# Slater integrals of Gd $4f^7\,5d\,6s^2$ from eight rounded energies

## Model and conventions

I want to recover the Coulomb and exchange integrals of the open shells of gadolinium from a short list of total energies, and to find how far the rounding of that list can move the answer.

I take the nonrelativistic Hamiltonian with a fixed point nucleus of charge $Z$. Formulas are in Hartree atomic units, and numerical energies are in eV. A subshell $a$ has angular momentum $l_a$ and holds $q_a$ electrons in $g_a=2(2l_a+1)$ spin orbitals $r^{-1}u_a(r)Y_{l_am}\chi_s$. The radial functions are real, independent of $m$ and of the spin label $s$, and orthonormal within each $l$. I assume no basis expansion for them. They enter through

$$I(a)=\int_0^\infty u_a\left[-\frac12\frac{d^2}{dr^2}+\frac{l_a(l_a+1)}{2r^2}-\frac Zr\right]u_a\,dr,$$

$$F^k(ab)=\iint u_a^2(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_b^2(r_2)\,dr_1dr_2,$$

$$G^k(ab)=\iint u_a(r_1)u_b(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_a(r_2)u_b(r_2)\,dr_1dr_2,$$

where $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$. By definition $G^k(aa)=F^k(aa)$. I abbreviate the squared $3j$ symbol, which is an integral of three Legendre polynomials, as

$$w_k(ab)=\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}^2=\frac12\int_{-1}^1P_{l_a}P_kP_{l_b}\,dx .$$

## The average energy

By the Slater–Condon rules, a determinant has the energy

$$E=\sum_i I(i)+\sum_{i<j}\left(J_{ij}-\delta_{s_is_j}K_{ij}\right),\tag{1}$$

with $J$ and $K$ the direct and exchange integrals of the occupied spatial orbitals. I define $E_{\rm av}$ as the mean of (1) over all determinants of a configuration, with equal weights.

I need two sums over the magnetic number $m'$ of a subshell $b$. In both I insert $1/r_{12}=\sum_k(r_<^k/r_>^{k+1})P_k(\cos\gamma)$, where $\gamma$ is the angle between the two position vectors. In the direct sum the addition theorem makes the summed density of $b$ spherical, which leaves the term $k=0$.

In the exchange sum the addition theorem produces $(2l_b+1)P_{l_b}(\cos\gamma)/4\pi$. The product $P_kP_{l_b}$ contains $P_{l_a}$ with the coefficient $(2l_a+1)w_k$. The kernel $(2l_a+1)P_{l_a}/4\pi$ projects onto angular momentum $l_a$, so its expectation value in $Y_{l_am}$ is one, and the other Legendre components give zero. For each $m$, therefore,

$$\sum_{m'}J_{am,bm'}=(2l_b+1)F^0(ab),\qquad \sum_{m'}K_{am,bm'}=(2l_b+1)\sum_kw_k(ab)\,G^k(ab).\tag{2}$$

The direct term acts for both spins of the partner and the exchange term for one. The interaction of one spin orbital of $a$ with all $g_b$ spin orbitals of $b$ is thus

$$g_b\Big[F^0(ab)-\frac12\sum_kw_k(ab)\,G^k(ab)\Big].\tag{3}$$

For $a\ne b$, dividing by $g_b$ gives the mean energy of a pair. For $a=b$ the term with the spin orbital as its own partner vanishes, because $J_{ii}=K_{ii}$, and $4l_a+1$ partners remain. With $w_0(aa)=1/(2l_a+1)$, expression (3) becomes $(4l_a+1)F^0(aa)-(2l_a+1)\sum_{k>0}w_kF^k(aa)$, which I divide by $4l_a+1$.

In the set of all determinants, each pair of spin orbitals of a given kind is occupied equally often. Each determinant has $q_a(q_a-1)/2$ pairs within $a$ and $q_aq_b$ pairs between $a$ and $b$. Multiplying these counts by the mean pair energies gives

$$\begin{aligned}E_{\rm av}={}&\sum_aq_aI(a)+\sum_a\frac{q_a(q_a-1)}2\Big[F^0(aa)-\frac{2l_a+1}{4l_a+1}\sum_{k>0}w_k(aa)F^k(aa)\Big]\\&+\sum_{a<b}q_aq_b\Big[F^0(ab)-\frac12\sum_kw_k(ab)\,G^k(ab)\Big].\end{aligned}\tag{4}$$

A configuration of closed subshells has a single determinant, so in that case (4) is the energy of the determinant itself.

## The forward problem for gadolinium

I keep the subshells $1s$ to $4d$, $5s$, $5p$ and $6s$ closed and consider $4f^n5d^p6s^2$ with $n=6,7,8$ and $p=0,1$. The neutral configuration of interest is $n=7$, $p=1$. My central premise is that one frozen set of radial functions serves for all these configurations.

With $f$ for $4f$ and $d$ for $5d$, the two sums over $k$ that involve the open shells are

$$A=\frac4{105}F^2(ff)+\frac2{77}F^4(ff)+\frac{100}{3003}F^6(ff),$$

$$B=\frac3{35}G^1(fd)+\frac4{105}G^3(fd)+\frac{10}{231}G^5(fd).$$

By (3), the interaction of an electron with a closed subshell does not depend on its $m$ or spin. I absorb these interactions, together with $I(f)$ and $I(d)$, into one-electron energies $h_f$ and $h_d$, and call the energy of the closed subshells $E_c$. Equation (4) then reads

$$E(n,p)=E_c+nh_f+ph_d+\frac{n(n-1)}{2}U+npV,\tag{5}$$

$$U=F^0(ff)-\frac7{13}A,\qquad V=F^0(fd)-\frac12B.\tag{6}$$

The averages contain $F^0(ff)$ and $A$ in the single combination $U$, and $F^0(fd)$ and $B$ in the single combination $V$. To separate them I add two of the 34320 determinants of $4f^7\,5d\,6s^2$. Both have all seven $4f$ orbitals occupied with spin up. The $5d$ electron has spin up in the first, of energy $E_\uparrow$, and spin down in the second, of energy $E_\downarrow$.

From (2), the energy within this half-filled shell is

$$\tfrac12\left[49F^0(ff)-7F^0(ff)-49A\right]=21F^0(ff)-\tfrac{49}{2}A,$$

whereas the average assigns it $21U=21F^0(ff)-\frac{147}{13}A$. The $f$–$d$ energy is $7F^0(fd)-7B$ for parallel spins and $7F^0(fd)$ for antiparallel spins, whatever the $m$ of the $5d$ electron. The average assigns it $npV=7F^0(fd)-\frac{7}{2}B$. Subtracting, I find

$$E_\uparrow=E(7,1)-\frac{343}{26}A-\frac72B,\qquad E_\downarrow=E(7,1)-\frac{343}{26}A+\frac72B.\tag{7}$$

## The data

The following energies are made for the exercise, in the form that a numerical calculation with frozen radial functions would yield. What I infer from them belongs to this model and is no measured property of gadolinium. They are rounded to a step $\delta=$ 0.01 eV and share an arbitrary zero, which I absorb into $E_c$.

| Symbol | Configuration | Kind of energy | Value (eV) |
|---|---|---|---|
| $y_{60}$ | $4f^6\,6s^2$ | average | 51.66 |
| $y_{70}$ | $4f^7\,6s^2$ | average | 27.96 |
| $y_{80}$ | $4f^8\,6s^2$ | average | 33.10 |
| $y_{61}$ | $4f^6\,5d\,6s^2$ | average | 34.64 |
| $y_{71}$ | $4f^7\,5d\,6s^2$ | average | 21.37 |
| $y_{81}$ | $4f^8\,5d\,6s^2$ | average | 36.95 |
| $z_\uparrow$ | $4f^7\,5d\,6s^2$ | determinant, $E_\uparrow$ | 7.91 |
| $z_\downarrow$ | $4f^7\,5d\,6s^2$ | determinant, $E_\downarrow$ | 8.78 |

## Inversion

I fit the seven parameters $E_c,h_f,h_d,U,V,A,B$ to the eight values by least squares with equal weights, and mark estimates with a hat. By (7), $A$ and $B$ can reproduce the two determinant energies whatever the other parameters are. The remaining problem is to fit the five parameters of (5) to the six averages.

According to (5), the second difference $C_p=y_{6p}-2y_{7p}+y_{8p}$ equals $U$ for both values of $p$ when the data have no errors. The one constraint on the six averages is therefore that

$$\Delta=C_1-C_0$$

should vanish. I find $C_0=$ 28.84 eV and $C_1=$ 28.85 eV, so that $\Delta=$ 0.01 eV.

In the order of the table, $\Delta=\mathbf v\cdot\mathbf y$ with $\mathbf v=(-1,2,-1,1,-2,1)$ and $|\mathbf v|^2=12$. The model fills the five-dimensional space orthogonal to $\mathbf v$, so the fitted averages are the projection $\mathbf y-\mathbf v\Delta/12$. In particular,

$$\hat E(7,1)=y_{71}+\frac\Delta6,$$

which is 21.372 eV. The pair energies follow from the mean second difference and the mixed difference:

$$\hat U=\frac{C_0+C_1}2,\qquad \hat V=\frac{(y_{81}-y_{61})-(y_{80}-y_{60})}2.\tag{8}$$

The coefficient vectors of both expressions are orthogonal to $\mathbf v$, so the projection leaves them unchanged and I can evaluate them on the raw data.

Next I define $W=\hat E(7,1)-(z_\uparrow+z_\downarrow)/2$, which is 13.027 eV. The sum and the difference of the two equations (7) give

$$\hat A=\frac{26}{343}W,\qquad \hat B=\frac{z_\downarrow-z_\uparrow}7,\tag{9}$$

and (6) then gives the monopole integrals,

$$\hat F^0(ff)=\hat U+\frac2{49}W,\qquad \hat F^0(fd)=\hat V+\frac12\hat B.\tag{10}$$

## How the errors carry through

Each estimate is linear in the data. If its coefficients are $c_i$ and the data have errors $\epsilon_i$, its error is $\sum_ic_i\epsilon_i$. Rounding guarantees $|\epsilon_i|\le\delta/2$, which gives the worst-case bound $(\delta/2)\sum_i|c_i|$. For $\Delta$ this bound is $4\delta$, and the value I found lies within it.

For a statistical estimate I assume that the errors are independent and uniform between $-\delta/2$ and $\delta/2$. Each then has the variance $\sigma^2=\delta^2/12$, with $\sigma=$ 2.89 meV. Two estimates with coefficients $c_i$ and $c_i'$ have the covariance $\sigma^2\sum_ic_ic_i'$. Applied to (8) and to the second formula of (9), this gives

$$\operatorname{Var}\hat U=3\sigma^2,\qquad \operatorname{Var}\hat V=\sigma^2,\qquad \operatorname{Var}\hat B=\frac2{49}\sigma^2.$$

The datum $y_{71}$ enters $\Delta$ with the coefficient $-2$, so $\hat E(7,1)$ has the variance $(1-\frac46+\frac{12}{36})\sigma^2=\frac23\sigma^2$. The mean of the two determinant energies adds $\frac12\sigma^2$ in $W$. The same datum enters $\hat U$ with the coefficient $-1$, while $\hat U$ is uncorrelated with $\Delta$. Hence

$$\operatorname{Var}W=\frac76\sigma^2,\qquad \operatorname{Cov}(\hat U,W)=-\sigma^2.$$

The estimates $\hat V$ and $\hat B$ share no data and are uncorrelated. From (9) and (10) I obtain

$$\operatorname{Var}\hat A=\frac76\Big(\frac{26}{343}\Big)^2\sigma^2,\qquad \operatorname{Var}\hat F^0(fd)=\Big(1+\frac1{98}\Big)\sigma^2,$$

$$\operatorname{Var}\hat F^0(ff)=\Big[3-\frac4{49}+\frac76\Big(\frac2{49}\Big)^2\Big]\sigma^2,\qquad \operatorname{Cov}\big(\hat F^0(ff),\hat A\big)=-\frac{20}{21}\cdot\frac{26}{343}\,\sigma^2.$$

| Parameter | Estimate (eV) | Standard error (meV) | $\sum_i\lvert c_i\rvert$ | Worst case (meV) |
|---|---|---|---|---|
| $U$ | 28.845 | 5.0 | $4$ | 20.0 |
| $V$ | 10.435 | 2.9 | $2$ | 10.0 |
| $A$ | 0.9874 | 0.24 | $\frac83\cdot\frac{26}{343}$ | 1.0 |
| $B$ | 0.1243 | 0.58 | $\frac27$ | 1.4 |
| $F^0(ff)$ | 29.377 | 4.9 | $4$ | 20.0 |
| $F^0(fd)$ | 10.497 | 2.9 | $\frac{15}7$ | 10.7 |

Of the six parameters, $B$ has the largest relative standard error, 0.47 %. Had I taken the second difference $U$ for $F^0(ff)$, I would have been too low by $\frac7{13}\hat A=$ 0.532 eV, which is more than ten times the worst-case rounding error.

A systematic error can escape the check on $\Delta$. Suppose that $-\kappa(n-7)^2/2$ is added to each of the six averages. Both $C_p$ then fall by $\kappa$, while $\Delta$, $\hat V$, $W$ and $\hat B$ stay as they were. The estimates $\hat U$ and $\hat F^0(ff)$ fall by the full $\kappa$ with no change in the residual. A small $\Delta$ therefore does not establish my premise of frozen radial functions.

## What follows for the radial function

The data do not separate the three integrals in $A$: raising $F^2(ff)$ by any amount and lowering $F^4(ff)$ by $\frac{22}{15}$ of that amount, with the other parameters fixed, leaves all eight energies unchanged. I can still bound them. The kernel $r_<^k/r_>^{k+1}$ is positive and does not increase with $k$, so $F^2\ge F^4\ge F^6\ge0$. With the weights $w_k=w_k(ff)$ this implies

$$\frac A{w_2+w_4+w_6}\le F^2(ff)\le\frac A{w_2}.$$

At the fitted $A$, the integral $F^2(ff)$ lies between 10.1 and 25.9 eV.

Finally I test an assumed shape with a single exponent, $u_f^2=(2\zeta)^9r^8e^{-2\zeta r}/8!$. In $F^k(ff)$ I take twice the region $r_2<r_1$, put $r_2=tr_1$ and integrate over $r_1$. The result is

$$F^k(ff)=\zeta\varphi_k,\qquad \varphi_k=4\binom{16}8\int_0^1\frac{t^{8+k}}{(1+t)^{17}}\,dt.$$

Thus $F^0(ff)=\zeta\varphi_0$ and $A=\zeta\varphi_A$, with $\varphi_A=w_2\varphi_2+w_4\varphi_4+w_6\varphi_6$. The integrals give $\varphi_0=$ 0.2009 and $\varphi_A=$ 0.008094. I now have two determinations of the exponent, in inverse bohr: 5.374 from $\hat F^0(ff)$ and 4.483 from $\hat A$.

Can one exponent reproduce both $\hat F^0(ff)$ and $\hat A$? I plot the single-exponent values $\zeta\varphi_0$ and $\zeta\varphi_A$ against $\zeta$, each divided by its fitted value, and the two lines reach one at different exponents. Where $A$ is matched, $F^0(ff)$ is too low by 17 %, and where $F^0(ff)$ is matched, $A$ is too high by 20 %.

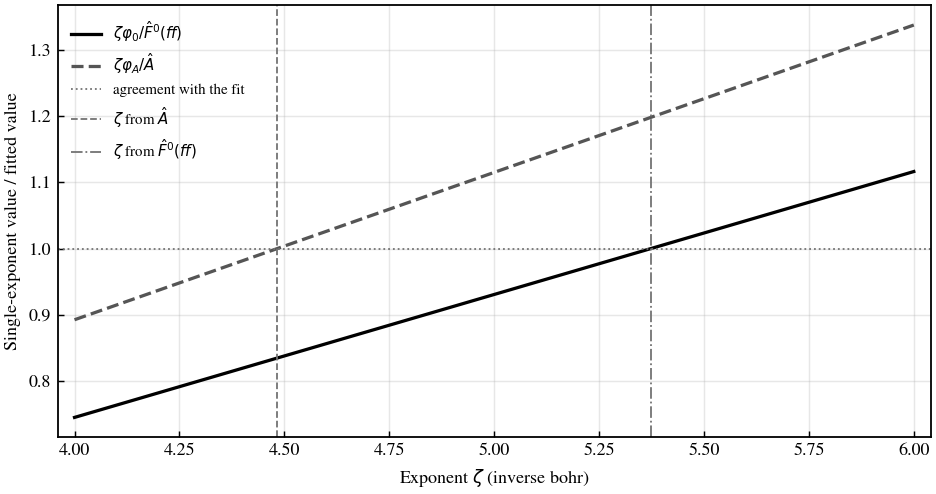

A common exponent requires $D=F^0(ff)-\lambda A$ to vanish, where $\lambda=\varphi_0/\varphi_A=$ 24.82. My estimates give $\hat D=$ 4.868 eV, with

$$\operatorname{Var}\hat D=\operatorname{Var}\hat F^0(ff)+\lambda^2\operatorname{Var}\hat A-2\lambda\operatorname{Cov}\big(\hat F^0(ff),\hat A\big),$$

which corresponds to a standard error of 9.4 meV. By the triangle inequality, rounding can shift $\hat D$ by no more than the worst case of $F^0(ff)$ plus $\lambda$ times that of $A$, or 45 meV. The value found exceeds this bound more than fiftyfold, and correcting for a systematic error with $\kappa>0$ would raise it further. Within the frozen-orbital model, no $4f$ function of this single-exponent form reproduces the eight energies.